# Distributed border-trap admittance of an Al₂O₃/HfO₂ gate stack on GaSb

Border traps sit inside a gate oxide and exchange electrons with the semiconductor by tunnelling. The exchange slows with depth, so the traps act as a distributed network. Its admittance obeys a first-order differential equation of Riccati type, which two separate routes establish below.

## Model and conventions

The coordinate $x$ runs from the GaSb surface, $x=0$, into the oxide toward the gate. The Al₂O₃ layer lies next to the GaSb and the HfO₂ layer follows. All small signals vary as $e^{j\omega t}$ with $\omega>0$.

- $\psi(x)$ is the small-signal electrostatic potential relative to the grounded semiconductor bulk.
- $\varepsilon(x)$ is the absolute permittivity of the oxide.
- $C_s$ is the semiconductor capacitance per area. It is taken as lossless, and interface traps are left out.
- $N(x)$ is the border-trap density per volume and per energy.
- $\tau(x)$ is the mean capture time of an empty trap at depth $x$, the same for all trap energies that respond.
- $q$ is the positive elementary charge, and $\ln$ is the principal logarithm.
- $Y(x)$ is the admittance per area of everything between the semiconductor bulk and the plane $x$, measured by an electrode at $x$.

The GaSb is n-type, and its electrons stay in equilibrium with one Fermi level $E_F$, which is flat and grounded. The traps exchange electrons with the GaSb and not with the gate. For tunnelling with an attenuation constant $\kappa(x)$ of the wave function, the capture time is

$$\tau(x)=\tau_0\exp\left(2\int_0^x\kappa(x')\,dx'\right).$$

The result to be derived is

$$\boxed{\frac{dY}{dx}=-\frac{Y^2}{j\omega\varepsilon(x)}+\frac{q^2N(x)\ln[1+j\omega\tau(x)]}{\tau(x)},\qquad Y(0)=j\omega C_s}\tag{1}$$

At the boundary between the two oxides $Y$ is continuous, provided that no sheet of traps lies there.

## Route 1: trap kinetics and a ladder of slabs

### Response of one trap

Let $E$ be the trap energy at the dc bias, with any degeneracy factor absorbed in it, and let $f$ be the occupation probability. A potential $\psi$ lowers the trap energy to $E-q\psi$. The signal may also change the surface electron density, and with it the capture rate, by a small relative amount $\eta$. Detailed balance fixes the ratio of emission to capture, so

$$\frac{df}{dt}=\frac{1+\eta}{\tau}\left[1-f-f\exp\left(\frac{E-q\psi-E_F}{k_BT}\right)\right].\tag{2}$$

At dc the bracket vanishes, which gives the Fermi function

$$f_0=\frac{1}{1+\exp[(E-E_F)/k_BT]}.$$

Because $\eta$ multiplies a bracket that is zero at dc, it drops out to first order. With $f=f_0+\delta f$, the remaining terms are

$$j\omega\,\delta f=\frac{1-f_0}{\tau}\frac{q\psi}{k_BT}-\frac{\delta f}{f_0\tau}.$$

Solving for $\delta f$ gives

$$\delta f=\frac{f_0(1-f_0)}{1+j\omega f_0\tau}\,\frac{q\psi}{k_BT}.\tag{3}$$

The relaxation time is thus $f_0\tau$, which differs from one trap energy to another.

### Sum over trap energies

A slab of thickness $dx$ acquires the trapped charge per area

$$\delta\sigma=-qN\,dx\int\delta f\,dE.$$

By Gauss's law, the displacement current on the gate side of the slab exceeds that on the semiconductor side by $-j\omega\,\delta\sigma$. This excess flows between the slab and the grounded semiconductor by tunnelling. It therefore passes through a shunt branch of admittance $y\,dx$, where

$$y=j\omega q^2N\int_{-\infty}^{\infty}\frac{f_0(1-f_0)}{k_BT\,(1+j\omega f_0\tau)}\,dE.$$

Here $N$ is taken as independent of energy over the range in which $f_0(1-f_0)$ contributes. Since $df_0=-f_0(1-f_0)\,dE/k_BT$, the occupation itself can serve as the integration variable:

$$y=j\omega q^2N\int_0^1\frac{df_0}{1+j\omega\tau f_0}=\frac{q^2N\ln(1+j\omega\tau)}{\tau}.\tag{4}$$

The explicit $k_BT$ has cancelled. Separating the parts gives

$$y=\frac{q^2N}{\tau}\left[\frac12\ln(1+\omega^2\tau^2)+j\arctan(\omega\tau)\right].$$

The real part is a conductance and the imaginary part a capacitive susceptance, both positive.

### Adding a slab

At the plane $x$, the shunt branch $y\,dx$ is in parallel with $Y(x)$. The dielectric of the slab then adds the series impedance $dx/(j\omega\varepsilon)$. Hence

$$Y(x+dx)=\left[\frac{1}{Y+y\,dx}+\frac{dx}{j\omega\varepsilon}\right]^{-1}
=Y+\left(y-\frac{Y^2}{j\omega\varepsilon}\right)dx+O(dx^2).$$

Subtracting $Y$, dividing by $dx$ and letting $dx\to0$ gives the differential equation in (1). With no oxide included, the semiconductor alone remains, so $Y(0)=j\omega C_s$. This completes the first route.

## Route 2: telegraph noise and Poisson's equation

### Equilibrium fluctuations of one trap

Without an applied signal, a trap switches at random between empty, $n=0$, and filled, $n=1$. Its capture rate is $1/\tau$ and its emission rate is $b$. The equilibrium occupation is

$$f_0=\frac{1/\tau}{1/\tau+b},$$

so the sum of the two rates is $1/\theta$ with $\theta=f_0\tau$. If the trap is filled at time zero, the two-state master equation gives the probability that it is filled at time $t$:

$$P_{11}(t)=f_0+(1-f_0)e^{-t/\theta}.$$

The covariance of this random telegraph signal is therefore

$$K(t)=f_0P_{11}(t)-f_0^2=f_0(1-f_0)e^{-t/\theta},\qquad t\ge0.\tag{5}$$

### From fluctuation to response

Suppose that a small constant potential $\psi$ has acted for a long time and is removed at $t=0$. While it acts, the filled state is lower in energy by $q\psi$. To first order, the equilibrium probability of state $n$ is then

$$p_n=p_n^{(0)}\left[1+\frac{q\psi}{k_BT}(n-f_0)\right].$$

After removal, the trap evolves with its unperturbed rates. Averaging over the initial states gives

$$\langle n(t)\rangle-f_0=\frac{q\psi}{k_BT}K(t).\tag{6}$$

For a general small signal, linearity and time invariance allow the form

$$\delta f(t)=\int_0^\infty h(s)\,\psi(t-s)\,ds.$$

Applied to the removed step, it gives $\psi\int_t^\infty h(s)\,ds$ for the left side of (6). Differentiation yields

$$h(s)=-\frac{q}{k_BT}\frac{dK}{ds}=\frac{q f_0(1-f_0)}{k_BT\,\theta}e^{-s/\theta}.$$

A change of surface potential that leaves the trap energy fixed relative to $E_F$ does not alter the equilibrium occupation. Its step response is zero, so it adds no second kernel. For a harmonic potential,

$$\delta f=\psi\int_0^\infty h(s)e^{-j\omega s}\,ds=\frac{q\psi}{k_BT}\frac{f_0(1-f_0)}{1+j\omega\theta}.$$

### Trapped charge density

With the variable $s=\exp[(E-E_F)/k_BT]$, the occupation is $f_0=1/(1+s)$. For $N$ independent of energy over the responding range, the charge density of the traps is

$$\rho=-q^2N\psi\int_0^\infty\frac{ds}{(1+s)(1+s+j\omega\tau)}.$$

Partial fractions give the antiderivative

$$\frac{1}{j\omega\tau}\ln\frac{1+s}{1+s+j\omega\tau}.$$

It vanishes for $s\to\infty$ and equals $-\ln(1+j\omega\tau)/(j\omega\tau)$ at $s=0$. Hence

$$\rho=-q^2N\psi\,\frac{\ln(1+j\omega\tau)}{j\omega\tau}.$$

### Field equation and admittance

Poisson's equation, $(\varepsilon\psi')'=-\rho$, becomes linear in the potential:

$$\frac{d}{dx}\left(\varepsilon\frac{d\psi}{dx}\right)=\frac{q^2N\ln(1+j\omega\tau)}{j\omega\tau}\,\psi.\tag{7}$$

The semiconductor carries the charge $-C_s\psi(0)$ per area. Gauss's law at its surface therefore requires $\varepsilon\psi'(0)=C_s\psi(0)$.

An electrode at $x$ carries the charge $\varepsilon\psi'(x)$ per area. The current per area that charges it is $j\omega\varepsilon\psi'(x)$, and thus

$$Y(x)=j\omega\varepsilon(x)\frac{\psi'(x)}{\psi(x)}.\tag{8}$$

The boundary condition gives $Y(0)=j\omega C_s$. Differentiating (8) gives

$$\frac{dY}{dx}=j\omega\frac{(\varepsilon\psi')'}{\psi}-j\omega\varepsilon\left(\frac{\psi'}{\psi}\right)^2.$$

By (7), the first term is $q^2N\ln(1+j\omega\tau)/\tau$. By (8), the second is $-Y^2/(j\omega\varepsilon)$. Equation (1) follows again.

This route also supplies the linearisation: the substitution $Y=j\omega\varepsilon u'/u$ turns the Riccati equation into (7), with $u$ in the role of the potential. Across the oxide boundary, $u$ and $\varepsilon u'$ are continuous.

## What each route assumes

Both routes share these premises:

- The signal is small, the geometry is one-dimensional, and the trap charge is smeared into a continuous density.
- The semiconductor electrons follow one grounded Fermi level, and the traps are in equilibrium with it at dc.
- At each depth, one capture time and one density $N$ serve all responding trap energies.
- The semiconductor itself is described by a lossless $C_s$.

The routes differ in what they need beyond this:

| | Route 1 | Route 2 |
|---|---|---|
| Trap physics | A rate equation valid while the signal acts, with detailed balance at each instant | Two-state Markov switching in equilibrium, and Boltzmann weights under a constant potential |
| Rates under a signal | Their first-order changes enter, and $\eta$ cancels | Their changes are not needed; linearity and time invariance replace them |
| Electrostatics | Thin slabs joined by parallel and series circuit rules | Poisson's equation with a boundary condition |
| Role of $Y$ | Built up slab by slab | Obtained from the potential after the field equation is set up |

## Two limits for checking a calculation

**No traps.** For $N=0$, equation (1) becomes $d(1/Y)/dx=1/(j\omega\varepsilon)$. With layer thicknesses $t_A$ for Al₂O₃ and $t_H$ for HfO₂, integration over the stack gives

$$Y=j\omega\left[\frac1{C_s}+\frac{t_A}{\varepsilon_A}+\frac{t_H}{\varepsilon_H}\right]^{-1}.\tag{9}$$

This is the series connection of $C_s$ and the oxide capacitance.

**All traps follow.** If $\omega\tau\to0$ throughout a single layer with constant $N$ and $\varepsilon$, the trap term tends to $j\omega q^2N$. With $k=\sqrt{q^2N/\varepsilon}$, the solution is $Y=j\omega C$, where

$$C(x)=\varepsilon k\,\frac{C_s+\varepsilon k\tanh(kx)}{\varepsilon k+C_s\tanh(kx)}.$$

## Worked example

The stack has 1 nm of Al₂O₃ and 3 nm of HfO₂. The film permittivities are model parameters, assumed to be 8 and 18 times the vacuum value. For GaSb, the compiled static relative permittivity is 15.7 at 300 K (Rakita 2019). An assumed depletion width of 10 nm then gives $C_s=\varepsilon_s/W$ = 1.39 µF/cm².

The remaining parameters are assumed equal in both oxides: $N$ = 5 × 10¹⁹ cm⁻³ eV⁻¹ and $\kappa$ = 5 nm⁻¹. The capture time at the GaSb surface is assumed to be $\tau_0$ = 100 ns.

For constant $\kappa$, the condition $\omega\tau(x_\omega)=1$ defines the depth

$$x_\omega=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0}.$$

To solve (1), the Al₂O₃ is cut into 40 equal slabs and the HfO₂ into 60. Each slab has its series capacitance, and half of its trap branch is attached to each face, with $\tau$ evaluated at that face. Kirchhoff's current law at all faces gives the admittance $Y$ at the gate. The table lists $C=\mathrm{Im}\,Y/\omega$ and the loss $G/\omega=\mathrm{Re}\,Y/\omega$.

| Frequency (kHz) | $x_\omega$ (nm) | $C$ (µF/cm²) | $G/\omega$ (µF/cm²) |
|---|---|---|---|
| 1 | 0.737 | 1.29 | 0.067 |
| 30 | 0.397 | 1.15 | 0.062 |
| 1000 | 0.0465 | 1.01 | 0.049 |

With half as many slabs in each layer, $C$ and $G/\omega$ at the lowest frequency change by less than two percent.

Without traps, equation (9) gives 0.953 µF/cm². All three capacitances in the table lie above this value, and they fall as the frequency rises. From the highest to the lowest frequency, the capacitance grows by 27 %. The depth $x_\omega$ moves inward at the same time but stays within the Al₂O₃ layer in all three cases.

The capacitive response of the traps reaches deeper into the Al₂O₃ as the frequency falls, and it fades gradually around $x_\omega$, where each curve crosses the horizontal line. Plotted is $\mathrm{Im}\,y/\omega$ from (4), divided by its limit $q^2N$ for $\omega\tau\to0$, at the three frequencies of the table with $\kappa$ = 5 nm⁻¹ and $\tau_0$ = 100 ns held fixed.

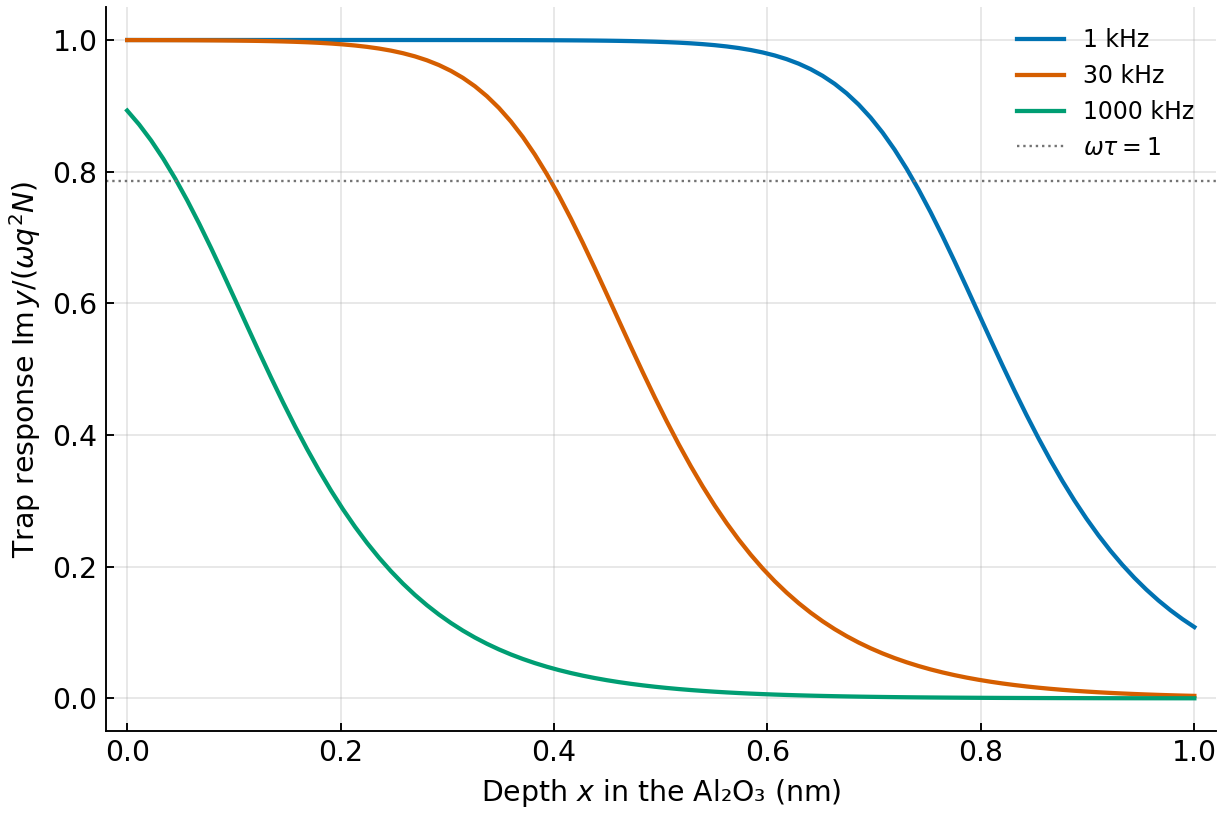

In this model, the frequency dispersion thus arises from a trap density that is uniform in depth: lowering the frequency brings deeper traps into the response.